# Margin comments on the fixed-node variational theorem

**The statement.** For a local Hamiltonian and a real antisymmetric trial function, the lowest Dirichlet energy $E_a$ of each nodal pocket is at least the fermionic ground-state energy $E_0$. The lowest of the pocket energies, $E_{\rm FN}$, lies between $E_0$ and the variational energy of the trial function,

$$E_0\le E_{\rm FN}\le E_{\rm VMC},\tag{1}$$

and a positive Jastrow factor leaves $E_{\rm FN}$ unchanged. Each comment below takes one phrase of this statement or of its proof and supplies the argument behind it.

## 1. At "a local Hamiltonian": the premises

We use Hartree atomic units. There are $N$ electrons with fixed numbers of up and down spins, and $X=(\mathbf r_1,\dots,\mathbf r_N)$ is their configuration. The Hamiltonian is $H=-\tfrac12\nabla^2+V(X)$, with $\nabla$ the gradient in all $3N$ coordinates. Let $G$ be the group of permutations among electrons of equal spin, and $\sigma_P$ the sign of $P\in G$. A function is called antisymmetric if $f(PX)=\sigma_Pf(X)$ for all $P\in G$.

- **(A) Locality.** $V$ is real, independent of spin, acts by multiplication, and obeys $V(PX)=V(X)$.
- **(B) Stability.** For each $\epsilon>0$ there is a $C$ with $\int|V|f^2\le\epsilon\int|\nabla f|^2+C\int f^2$ for all $f$ in $H^1$, the space of square-integrable functions with square-integrable gradient.
- **(C) Trial function.** $\Psi_T$ is real, continuous, antisymmetric and in $H^1$. Its set of zeros, the node, has zero volume.

Coulomb potentials satisfy (B). This follows, term by term, from $1/r\le\delta/r^2+1/(4\delta)$ for any $\delta>0$ and from Hardy's inequality $\int f^2/r^2\le4\int|\nabla f|^2$ in three dimensions.

## 2. At "the energy": first derivatives suffice

The proof joins functions along a node, which produces kinks. We therefore define the energy without second derivatives:

$$q(\chi,f)=\int\left(\tfrac12\nabla\chi\cdot\nabla f+V\chi f\right)dX,\qquad \mathcal E[f]=\frac{q(f,f)}{\|f\|^2},\tag{2}$$

where $\|f\|^2=\int f^2\,dX$. By (B), $\mathcal E$ is finite and bounded below on the nonzero functions of $H^1$. The Rayleigh–Ritz principle gives

$$E_0=\inf\{\mathcal E[f]:\ f\in H^1,\ f\ne0,\ f\text{ antisymmetric}\}.\tag{3}$$

Real functions suffice, because for real $V$ the energy of a complex function is a weighted mean of the energies of its real and imaginary parts.

The variational Monte Carlo energy is $E_{\rm VMC}=\mathcal E[\Psi_T]$. When $H\Psi_T$ is square integrable, integration by parts turns it into the mean of the local energy $H\Psi_T/\Psi_T$ over the density $\Psi_T^2/\|\Psi_T\|^2$.

## 3. At "nodal pocket": what a permutation does to it

A pocket $\Omega_a$ is a connected component of the open set where $\Psi_T\ne0$. By continuity, $\Psi_T$ has one sign throughout a pocket.

A permutation maps that open set continuously and invertibly onto itself, so it maps pockets onto pockets. Hence $P\Omega_a$ either equals $\Omega_a$ or is disjoint from it. The permutations with $P\Omega_a=\Omega_a$ form a subgroup $G_a$, and the pocket has $n_a=|G|/|G_a|$ distinct images, itself included.

**Every element of $G_a$ is even.** If $X$ and $PX$ lie in the same pocket, $\Psi_T(X)$ and $\Psi_T(PX)=\sigma_P\Psi_T(X)$ have the same sign, so $\sigma_P=+1$. This is how the antisymmetry of the trial function enters the proof. We do not assume that all pockets are images of a single one.

## 4. At "lowest Dirichlet eigenvalue": the meaning of vanishing on the node

Let $D_a$ be the set of limits, in the norm of $H^1$, of smooth functions with compact support inside $\Omega_a$. This is the Dirichlet condition in a form that requires no smoothness of the node. A member of $D_a$, continued by zero outside the pocket, belongs to $H^1$ on the whole space. Define

$$E_a=\inf\{\mathcal E[f]:\ f\in D_a,\ f\neq0\}.\tag{4}$$

If a function $\phi_a$ attains the infimum, its first variation gives

$$q(\chi,\phi_a)=E_a\int\chi\,\phi_a\,dX\qquad\text{for all }\chi\in D_a.\tag{5}$$

This is the weak form of $H\phi_a=E_a\phi_a$ inside the pocket. Since the pocket is connected, the Perron–Frobenius theorem for Schrödinger operators makes $\phi_a$ unique up to a factor, and it can be chosen positive. We call it the pocket solution. The proof of (1) uses the infimum (4), so it covers unbounded pockets without assuming that $\phi_a$ exists.

## 5. At "antisymmetrise": why the sum does not cancel

The antisymmetriser contains $|G_a|$ terms that all occupy the same pocket. We deal with their overlap first. Take any nonzero $f\in D_a$, write $f_P(X)=f(PX)$, and form the root mean square

$$F=\Big(\frac1{|G_a|}\sum_{P\in G_a}f_P^2\Big)^{1/2}.\tag{6}$$

This function lies in $D_a$, being a Lipschitz function of members of $D_a$ that vanishes when they all do. It is unchanged by every element of $G_a$.

Permutations are orthogonal maps that preserve $V$. Each $f_P$ therefore has the same norm, kinetic integral and potential integral as $f$, and so $\|F\|=\|f\|$ and $\int VF^2=\int Vf^2$. Differentiating $F^2$ and applying the Cauchy–Schwarz inequality gives

$$F\,|\nabla F|=\Big|\frac1{|G_a|}\sum_{P\in G_a}f_P\nabla f_P\Big|\le F\,\Big(\frac1{|G_a|}\sum_{P\in G_a}|\nabla f_P|^2\Big)^{1/2}.$$

We divide by $F$ where it is positive; where it is zero, its gradient vanishes almost everywhere. Squaring and integrating gives $\int|\nabla F|^2\le\int|\nabla f|^2$, and thus

$$\mathcal E[F]\le\mathcal E[f].\tag{7}$$

Now define

$$\Phi(X)=\frac1{|G_a|}\sum_{P\in G}\sigma_P\,F(PX).\tag{8}$$

Replacing $X$ by $QX$ and relabelling $PQ$ as $P$ shows that $\Phi(QX)=\sigma_Q\Phi(X)$. For $X\in\Omega_a$, a term with $P\notin G_a$ vanishes because $PX$ lies outside the pocket. Each of the remaining $|G_a|$ terms has $\sigma_P=+1$ by comment 3 and equals $F(X)$ by (6). Hence $\Phi=F$ on $\Omega_a$, and $\Phi$ is not the zero function.

## 6. At "has the same energy": the lower inequality

By antisymmetry, $\Phi$ is a copy of $F$, up to sign, on each of the $n_a$ images of the pocket, and it is zero elsewhere. The images are disjoint, and the integrand in (2) involves values and gradients at a single configuration. There are consequently no cross terms between copies:

$$\|\Phi\|^2=n_a\|F\|^2,\qquad q(\Phi,\Phi)=n_a\,q(F,F).$$

The factor $n_a$ cancels in the quotient. Since $\Phi$ is antisymmetric and in $H^1$, it is admissible in (3), and with (7)

$$E_0\le\mathcal E[\Phi]=\mathcal E[F]\le\mathcal E[f].$$

Taking the infimum over $f\in D_a$ proves

$$E_0\le E_a\qquad\text{for every pocket.}\tag{9}$$

If the pocket solution exists, take $f=\phi_a$. Uniqueness and positivity give $f_P=\phi_a$ for all $P\in G_a$, so $F=\phi_a$. The antisymmetrised pocket solution then has the energy expectation $\mathcal E[\Phi]=E_a$.

**The absence of cross terms is needed.** Consider two configurations that an odd permutation interchanges, with the Hamiltonian matrix

$$\begin{pmatrix}0&-\kappa\\-\kappa&0\end{pmatrix},\qquad\kappa>0.$$

The antisymmetric vector $(1,-1)/\sqrt2$ has energy $+\kappa$. Setting the amplitude on one configuration to zero leaves a pocket of energy $0$, which is lower. A coupling that reaches across the node can thus violate (9).

## 7. At "but it has a kink": where the surface term goes

Suppose that the pocket has a smooth boundary and that $\phi_a$ is continuously differentiable up to it. For a smooth $\chi$ of compact support, which need not vanish on the node, Green's identity gives

$$q(\chi,\phi_a)=E_a\int\chi\,\phi_a\,dX+\tfrac12\oint_{\partial\Omega_a}\chi\,\partial_n\phi_a\,dS,\tag{10}$$

with $\partial_n$ the outward normal derivative. Acting on the continued function, $H$ therefore produces $E_a\phi_a$ plus a delta layer of strength $\tfrac12\partial_n\phi_a$ on the node.

In an expectation value this layer is multiplied by the function itself, which is zero on the node, so it adds nothing to the energy. In the Schrödinger equation on the whole space the layer remains, unless the layers of adjoining copies cancel. If they do not cancel, $\Phi$ has the mean energy $E_a$ without being an eigenfunction of $H$.

## 8. At "the lowest pocket": the upper inequality

Let $\Psi_a$ equal $\Psi_T$ on $\Omega_a$ and zero elsewhere. It belongs to $D_a$. Indeed, $\max(|\Psi_a|-\delta,0)$, multiplied by a smooth cutoff at large distance, has compact support inside the pocket, and it converges to $|\Psi_a|$ in $H^1$ as $\delta\to0$ and the cutoff recedes. Definition (4) then gives $e_a\equiv\mathcal E[\Psi_a]\ge E_a$.

The pockets fill configuration space up to a set of zero volume, so the weights $w_a=\|\Psi_a\|^2/\|\Psi_T\|^2$ sum to one. Define $E_{\rm FN}=\inf_aE_a$, which is a minimum when there are finitely many pockets. Splitting the integrals in (2) by pockets gives

$$E_{\rm VMC}=\sum_aw_ae_a\ge\sum_aw_aE_a\ge E_{\rm FN}.\tag{11}$$

Together, (9) and (11) prove (1).

**A single pocket energy can exceed $E_{\rm VMC}$.** Take a relative coordinate $x$ between hard walls at $\pm1$, with $H=-\tfrac12\,d^2/dx^2$ and exchange acting as $x\to-x$. The lowest odd state has $E_0=\pi^2/2$. The trial function $x(1-x^2)(x^2-c^2)$, with $0<c<1$, has pockets of lengths $c$ and $1-c$. Their energies are $\pi^2/(2c^2)$ and $\pi^2/[2(1-c)^2]$, both above $E_0$. As $c\to0$ the first diverges, while $E_{\rm VMC}$ tends to the finite energy of $x^3(1-x^2)$.

The step from (11) to (1) needs the lowest pocket, as the plot of the two pocket energies and $E_{\rm VMC}$ against the node position $c$ shows for this model. The higher pocket energy rises above $E_{\rm VMC}$ when its pocket is short. The lower one, which is $E_{\rm FN}$, passes from the outer to the inner pocket at $c=1/2$ and stays between $E_0$ and $E_{\rm VMC}$ throughout.

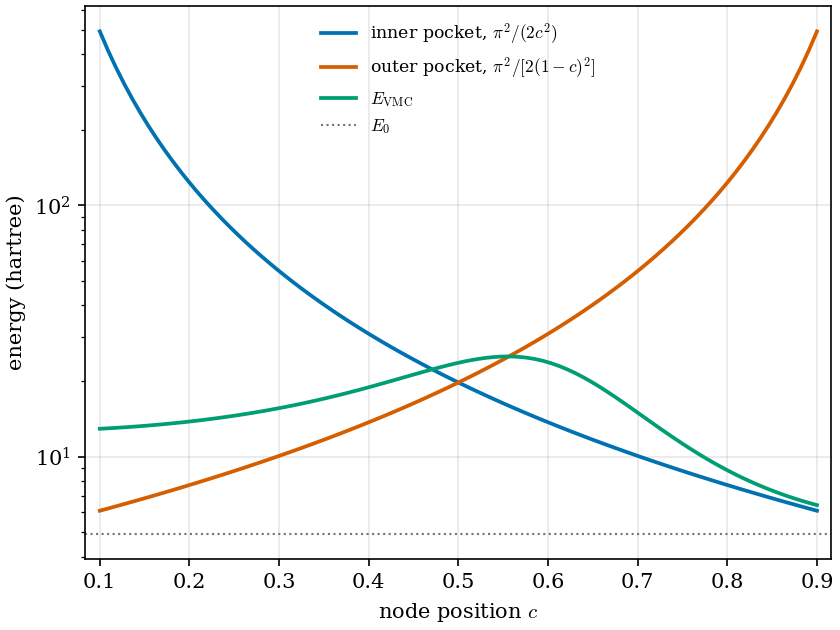

## 9. At "diffusion Monte Carlo yields $E_{\rm FN}$": why the minimum is selected

Fixed-node projection is imaginary-time evolution under $H_D$, the direct sum of the Dirichlet Hamiltonians of the pockets. Its mixed energy estimate at time $\tau$ is

$$E(\tau)=\frac{\langle\Psi_T|H_De^{-\tau H_D}|\Psi_T\rangle}{\langle\Psi_T|e^{-\tau H_D}|\Psi_T\rangle}=\frac{\int\lambda\,e^{-\tau\lambda}\,d\mu(\lambda)}{\int e^{-\tau\lambda}\,d\mu(\lambda)}.$$

Here $\mu$ is the spectral measure of $\Psi_T$ for $H_D$, which is supported on $\lambda\ge E_{\rm FN}$. At the start $E(0)=E_{\rm VMC}$. For $\tau>0$, differentiation gives

$$\frac{dE}{d\tau}=-\left(\langle\lambda^2\rangle_\tau-\langle\lambda\rangle_\tau^2\right)\le0,$$

with averages taken in the normalised weight $e^{-\tau\lambda}d\mu$.

Suppose that some pocket has $E_a=E_{\rm FN}$ and possesses a pocket solution. Its overlap with $\Psi_T$ is nonzero, since both functions keep one sign there. The measure then has a point mass at $E_{\rm FN}$. All higher energies lose weight exponentially relative to it, and $E(\tau)\to E_{\rm FN}$.

## 10. At "equality holds for the true node"

Let a fermionic ground state $\Psi_0$ satisfy (C) and have the same node as $\Psi_T$. It obeys $q(\chi,\Psi_0)=E_0\int\chi\Psi_0$ for all $\chi\in H^1$. Choose for $\chi$ the restriction of $\Psi_0$ to one pocket. The equation becomes $\mathcal E[\chi]=E_0$, so $E_a\le E_0$. With (9), every pocket then has $E_a=E_0$.

Conversely, let $E_a=E_0$ for a pocket with a solution $\phi_a$. The function $\Phi$ built from it attains the infimum (3), so it is a fermionic ground state that vanishes on the trial node.

## 11. At "a Jastrow factor changes nothing"

Let $J$ be continuous, strictly positive and symmetric under $G$, with $J\Psi_T\in H^1$. Then $J\Psi_T$ satisfies (C) and has the same zeros as $\Psi_T$, hence the same pockets. Definition (4) refers to the pocket and to $H$, and contains no value of the trial function. Every $E_a$ is therefore unchanged, and applying (11) to $J\Psi_T$ gives

$$E_{\rm FN}[\Psi_T]=E_{\rm FN}[J\Psi_T]\le E_{\rm VMC}[J\Psi_T].\tag{12}$$

In (11), $J$ can change the weights $w_a$ and the excesses $e_a-E_a$. Suppose that $\Psi_a=s\,\phi_a$, with $s$ and $\nabla s$ bounded. The product rule gives

$$|\nabla(s\phi_a)|^2=\nabla\phi_a\cdot\nabla(s^2\phi_a)+\phi_a^2|\nabla s|^2.$$

Using (5) with $\chi=s^2\phi_a$, we obtain

$$e_a-E_a=\frac{\int\phi_a^2\,|\nabla s|^2\,dX}{2\int\phi_a^2\,s^2\,dX}.\tag{13}$$

A Jastrow factor replaces $s$ by $Js$, and the excess vanishes when that product is constant in the pocket.

## 12. Illustration: triplet H₂ in the $b\,{}^3\Sigma_u^+$ state

**System and trial function.** The nuclei are clamped at a distance $R=$ 2 bohr, at $z=\pm1$, and both electron spins are up. With $r_\pm=|\mathbf r\pm\hat{\mathbf z}|$,

$$V=-\sum_{i=1}^2\Big(\frac1{r_{i+}}+\frac1{r_{i-}}\Big)+\frac1{r_{12}}+\frac1R.$$

We use the spheroidal coordinates $\xi=(r_++r_-)/2\ge1$ and $\eta=(r_+-r_-)/2\in[-1,1]$, for which $z=\xi\eta$. The trial function is

$$\Psi_\beta=(z_1-z_2)\,g(\mathbf r_1)\,g(\mathbf r_2),\qquad g=e^{-\alpha\xi}\sqrt{1+\beta\eta^2}.$$

We assume $\alpha=$ 1.2 and compare $\beta=0$ with the assumed value $\beta=$ 1. The two functions differ by the positive symmetric factor $J=[(1+\beta\eta_1^2)(1+\beta\eta_2^2)]^{1/2}$. Both have the node $z_1=z_2$. The two pockets are half-spaces that exchange maps onto each other, so they share the energy $E_{\rm FN}$.

**The bound applies to the $b$ state.** Let $E_\Sigma$ be the lowest energy of symmetry ${}^3\Sigma_u^+$, which defines that state; by (3), $E_\Sigma\ge E_0$. The pocket $z_1>z_2$ and the potential are preserved by rotations about the axis, by reflections in planes containing it, and by $(\mathbf r_1,\mathbf r_2)\to(-\mathbf r_2,-\mathbf r_1)$.

Taking the root mean square (6) over this group, with an integral over the rotations, gives an invariant $F$ that still obeys (7). Then $\Phi=F(\mathbf r_1,\mathbf r_2)-F(\mathbf r_2,\mathbf r_1)$ is unchanged by the rotations and reflections and is odd under inversion. It has $\Sigma_u^+$ symmetry, and the argument of comment 6 gives $E_\Sigma\le E_{\rm FN}$.

**Reduction of the variational energy.** The function $\Psi_\beta$ is the determinant of the orbitals $zg$ and $g$, which are orthogonal by parity. In $|\nabla(zg)|^2=z^2|\nabla g|^2+\partial_z(zg^2)$ the last term integrates to zero. Expanding $(z_1-z_2)^2$ in the repulsion integral then gives

$$E_{\rm VMC}=\frac{U_0}{S_0}+\frac{U_2}{S_2}+\frac{I_{02}-I_{11}}{S_0S_2}+\frac1R,\tag{14}$$

where

$$S_k=\frac1{2\pi}\int z^kg^2\,d^3r,\qquad U_k=\frac1{2\pi}\int z^k\Big[\tfrac12|\nabla g|^2-\Big(\frac1{r_+}+\frac1{r_-}\Big)g^2\Big]d^3r,$$

$$I_{jk}=\frac1{4\pi^2}\iint\frac{z_1^jz_2^k\,g(\mathbf r_1)^2g(\mathbf r_2)^2}{r_{12}}\,d^3r_1\,d^3r_2.$$

The volume element is $(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$, and

$$\frac1{r_+}+\frac1{r_-}=\frac{2\xi}{\xi^2-\eta^2},\qquad|\nabla g|^2=\frac{(\xi^2-1)(\partial_\xi g)^2+(1-\eta^2)(\partial_\eta g)^2}{\xi^2-\eta^2}.$$

For even $k$ the one-electron integrals therefore separate:

$$S_k=A_{k+2}M_k-A_kM_{k+2},$$

$$U_k=\left[\tfrac12\alpha^2(A_{k+2}-A_k)-2A_{k+1}\right]M_k+\tfrac12A_kL_k,$$

with

$$A_k=\int_1^\infty\xi^ke^{-2\alpha\xi}d\xi,\quad M_k=\frac2{k+1}+\frac{2\beta}{k+3},\quad L_k=\int_{-1}^1\frac{\beta^2\eta^{k+2}(1-\eta^2)}{1+\beta\eta^2}\,d\eta.$$

For the repulsion we use Neumann's expansion in the Legendre functions $\mathrm P_\ell$ and $\mathrm Q_\ell$. Averaged over the azimuth, with $\xi_<$ and $\xi_>$ the smaller and larger of $\xi_1$ and $\xi_2$, it reads

$$\overline{r_{12}^{-1}}=\sum_{\ell=0}^\infty(2\ell+1)\,\mathrm P_\ell(\eta_1)\mathrm P_\ell(\eta_2)\,\mathrm P_\ell(\xi_<)\mathrm Q_\ell(\xi_>).$$

We insert $\mathrm Q_\ell(\xi)=\mathrm P_\ell(\xi)\int_\xi^\infty dt/[(t^2-1)\mathrm P_\ell(t)^2]$ and do the integral over $t$ last. The condition $t>\xi_>$ restricts $\xi_1$ and $\xi_2$ separately, so

$$I_{jk}=\sum_\ell(2\ell+1)\int_1^\infty\frac{B_{j\ell}(t)\,B_{k\ell}(t)}{(t^2-1)\,\mathrm P_\ell(t)^2}\,dt,$$

$$B_{k\ell}(t)=\int_1^td\xi\int_{-1}^1d\eta\;(\xi\eta)^k(\xi^2-\eta^2)(1+\beta\eta^2)\,e^{-2\alpha\xi}\,\mathrm P_\ell(\xi)\mathrm P_\ell(\eta).$$

The factor multiplying $\mathrm P_\ell(\eta)$ is a polynomial in $\eta$ of degree at most $k+4$, with the parity of $k$. By orthogonality the series terminates: $\ell=0,2,4$ for $I_{02}$ and $\ell=1,3,5$ for $I_{11}$.

**Numbers.** Evaluating the remaining one-dimensional integrals gives the terms of (14), in hartree:

| Term | $\beta=0$ | $\beta=$ 1 |
|---|---|---|
| $U_0/S_0$ | -1.0737 | -1.0937 |
| $U_2/S_2$ | -0.6491 | -0.6464 |
| $(I_{02}-I_{11})/(S_0S_2)$ | 0.3792 | 0.3642 |
| $1/R$ | 0.5000 | 0.5000 |
| $E_{\rm VMC}$ | -0.8436 | -0.8758 |

The Jastrow factor lowers the variational energy by 0.0322 hartree, or 0.88 eV, while the two columns have one and the same fixed-node energy. By (12), the lower entry bounds that energy from above:

$E_0\le E_\Sigma\le E_{\rm FN}\le$ -0.8758 hartree.

The function with $\beta=0$ therefore has a variational energy at least 0.0322 hartree above its own fixed-node energy, a conclusion reached without solving the Dirichlet problem.